# Office hours: how point-like must the emitter be?

**Student:** You claim that an atom B at distance $R$ from an atom A knows nothing of A before $t=R/c$. Which assumption carries that $R$?

**Lecturer:** That A is a point dipole. Let me set up the result so that you can see where this enters. SI units, multipolar form, atoms at rest in vacuum, magnetisation left out. The transverse field $\mathbf D=\varepsilon_0\mathbf E_\perp+\mathbf P_\perp$ obeys $[A_i(\mathbf x),D_j(\mathbf x')]=-i\hbar\,\delta^\perp_{ij}(\mathbf x-\mathbf x')$, and

$$H=H_A+H_B+\int\!\Big(\frac{D^2}{2\varepsilon_0}+\frac{B^2}{2\mu_0}\Big)d^3x-\frac1{\varepsilon_0}\int\mathbf P\cdot\mathbf D\,d^3x .$$

**Student:** Where is the Coulomb coupling between the atoms?

**Lecturer:** Together with the $P_\perp^2$ term it gives $\int P^2/(2\varepsilon_0)\,d^3x$. Its cross term $\int\mathbf P_A\cdot\mathbf P_B\,d^3x/\varepsilon_0$ vanishes because the two polarisations do not overlap. The remaining parts sit in $H_A$ and $H_B$. The Heisenberg equations are then

$$\dot{\mathbf B}=-\frac{1}{\varepsilon_0}\nabla\times(\mathbf D-\mathbf P),\qquad \dot{\mathbf D}=\frac1{\mu_0}\nabla\times\mathbf B,$$

and with $\nabla\cdot\mathbf D=0$ they combine to

$$\frac1{c^2}\ddot{\mathbf D}-\nabla^2\mathbf D=\nabla\times\nabla\times\mathbf P .$$

Let the free field carry the initial operators at $t=0$. The source part then starts from zero and is the retarded solution. For A at the origin,

$$D_i^{A}(\mathbf r,t)=\frac1{4\pi}(\partial_i\partial_j-\delta_{ij}\nabla^2)\int\frac{P_j(\mathbf x',t-|\mathbf r-\mathbf x'|/c)}{|\mathbf r-\mathbf x'|}\,d^3x',$$

where $\mathbf P$ counts as zero at negative times.

## Where the point enters

**Student:** And now you insert a delta function.

**Lecturer:** Yes, $\mathbf P=\mathbf d(t)\,\delta(\mathbf x)$. The integral becomes $d_j(t-r/c)/r$ for $t>r/c$ and zero for $t<r/c$. Until $R/c$ the equations of motion of B contain the free field and B's own field, but no operator of A. For an initial product state, the part of B's excitation that depends on A is therefore zero for $t<R/c$.

**Student:** What if A has a size?

**Lecturer:** Take a model in which $\mathbf P=\mathbf d(t)\,\rho(|\mathbf x|)$, with $\rho$ a fixed, normalised, uniform ball of radius $a<R$. B stays a point. Average first over a shell of radius $s<r$. With $u=|\mathbf r-\mathbf x'|$ as the variable,

$$\Big\langle\frac{d(t-u/c)}{u}\Big\rangle_s=\frac{1}{2rs}\int_{r-s}^{r+s}d(t-u/c)\,du .$$

The shell replaces the dipole by its time average over a window of half-width $s/c$. Once $t>(r+a)/c$, the switch-on lies outside every window, and a Taylor expansion of $d$ gives

$$\frac1r\Big[d+\frac{s^2}{6c^2}\,\ddot d+\dots\Big]_{t-r/c}.$$

For the ball $\langle s^2\rangle=3a^2/5$, so the first correction is

$$\mathbf D^{A}=\Big(1+\frac{a^2}{10c^2}\frac{\partial^2}{\partial t^2}+\dots\Big)\mathbf D^{A}_{\rm point}.$$

To lowest order in the coupling a two-level dipole has $\ddot{\mathbf d}=-\omega_0^2\mathbf d$. With $k=\omega_0/c$, the relative change is $-(ka)^2/10$.

**Student:** Shouldn't the near field suffer more, by something like $(a/R)^2$?

**Lecturer:** Look at the bracket: it does not contain $r$. For a dipole perpendicular to $\mathbf r$,

$$D^{A}_{\perp,\rm point}=-\frac1{4\pi}\Big[\frac{d}{r^3}+\frac{\dot d}{cr^2}+\frac{\ddot d}{c^2r}\Big]_{t-r/c},$$

and all three terms acquire the same factor. This follows from the spherical shape of $\rho$.

## Before the light from the centre

**Student:** That is the field after the front has passed. My question was about $t<R/c$.

**Lecturer:** The near side of the ball is at distance $R-a$ from B. The source field at B is thus zero for $t<(R-a)/c$, and the strict zero ends earlier by $a/c$.

**Student:** Is there really a field in that extra interval?

**Lecturer:** There is. Put $\xi=ct-r$ with $-a<\xi<0$. To leading order in $ka$ the dipole keeps its value $d(0)$ there. A shell with $s>|\xi|$ contributes the fraction $(s+\xi)/(2s)$ of its full value. Summing over the ball turns the integral into $d(0)F(\xi)/r$, with

$$F=\tfrac14(1-y)^2(2+y),\qquad y=-\xi/a .$$

The perpendicular field is $-d(0)\,[F''/r+F'/r^2+F/r^3]/(4\pi)$, with primes for $d/d\xi$. Its time integral at B up to $t=R/c$ is

$$J=-\frac{d(0)}{4\pi c}K,\qquad K=\frac{3}{4aR}+\frac1{2R^2}+\frac{3a}{16R^3}.$$

**Student:** The first term grows when $a$ shrinks. So a smaller atom does more damage?

**Lecturer:** The kick grows, but its interval closes. At any fixed $t<R/c$ the field at B vanishes as soon as $a<R-ct$, which restores the point result. Moreover, $F(\xi)=1-F(-\xi)$ continues the profile to $0<\xi<a$, so $F'$ returns to zero at $\xi=a$. The contribution of $F''$ to the time integral then cancels over the whole front.

The front profile $F$ is plotted against $\xi=ct-r$ for two balls, whose radii I assume to be $a=$ 0.3 nm and 0.1 nm, and for a point dipole, with the dipole held at $d(0)$. Each ball's profile rises from zero at $\xi=-a$ to one at $\xi=a$, and the smaller ball comes closer to the step of the point dipole.

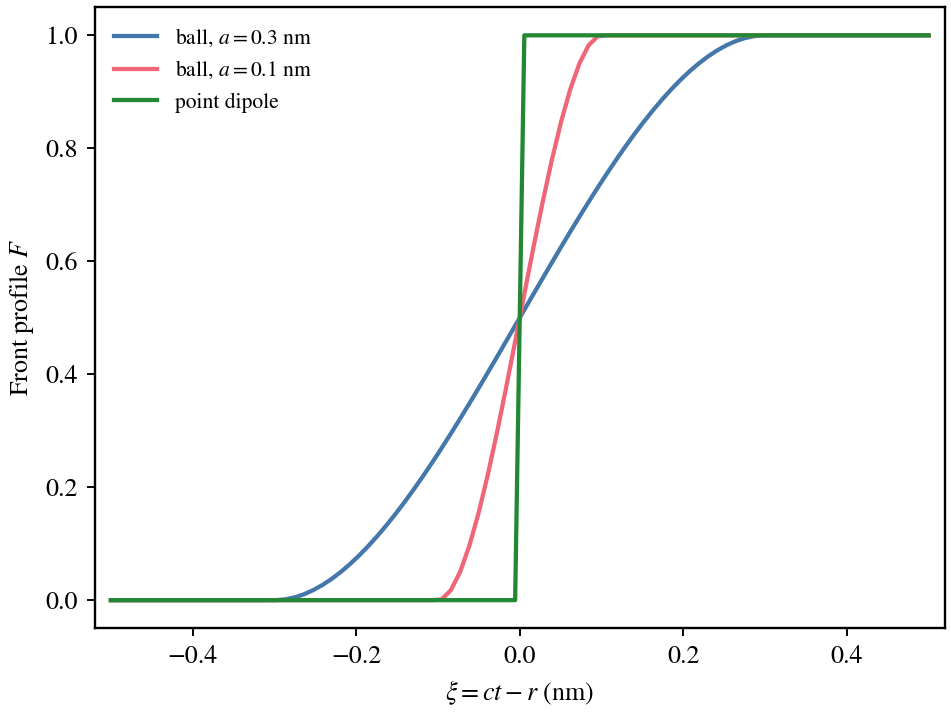

**Student:** What does the kick do to B?

**Lecturer:** Let both atoms be two-level systems with parallel dipoles $\mu\sigma_x$, perpendicular to the line joining them. The coupling $-d_BD/\varepsilon_0$, integrated over the short interval, gives

$$U=\exp(-i\theta\,\sigma_x^A\sigma_x^B),\qquad \theta=\frac{\mu^2K}{4\pi\varepsilon_0\hbar c}.$$

Starting with A excited and B in its ground state, this kick alone excites B with probability $\sin^2\theta$. Terms that mix the kick with the free field or with B's own field are not part of that number.

## Numbers for a sputter chamber

**Student:** Give me sizes, then.

**Lecturer:** Take two model metal atoms in the dilute vapour of a sputter chamber, with vacuum between them. I assume a transition energy of 3 eV, a ball radius of 0.3 nm and a dipole $\mu=e\ell$ with $\ell=$ 0.1 nm. The results belong to this model.

After the front, the relative change of the field is $-(ka)^2/10=$ −2.08 × 10⁻⁶, at each distance below. The strict zero ends earlier by $a/c=$ 1.00 × 10⁻¹⁸ s.

| $R$ (nm) | $kR$ | $(kR)^2$ | $a/R$ | $\theta$ | $\sin^2\theta$ |
|---|---|---|---|---|---|
| 10 | 0.152 | 0.0231 | 0.0300 | 1.86 × 10⁻⁵ | 3.46 × 10⁻¹⁰ |
| 60 | 0.912 | 0.832 | 0.00500 | 3.05 × 10⁻⁶ | 9.31 × 10⁻¹² |
| 1000 | 15.2 | 231 | 3.00 × 10⁻⁴ | 1.82 × 10⁻⁷ | 3.33 × 10⁻¹⁴ |

The amplitudes of the three perpendicular field terms stand in the ratio $1:kR:(kR)^2$. The first row therefore lies in the near zone, the second in the intermediate zone and the third in the far zone.

**Student:** So at fixed $a$ and $k$ the fractional advance $a/R$ depends on the distance $R$, while the relative change of the field after the front does not.

**Lecturer:** Yes. And with the size of A included, the causal statement reads: the part of B's excitation that depends on A is zero for $t<(R-a)/c$. The distance that counts runs from B to the nearest point of the source.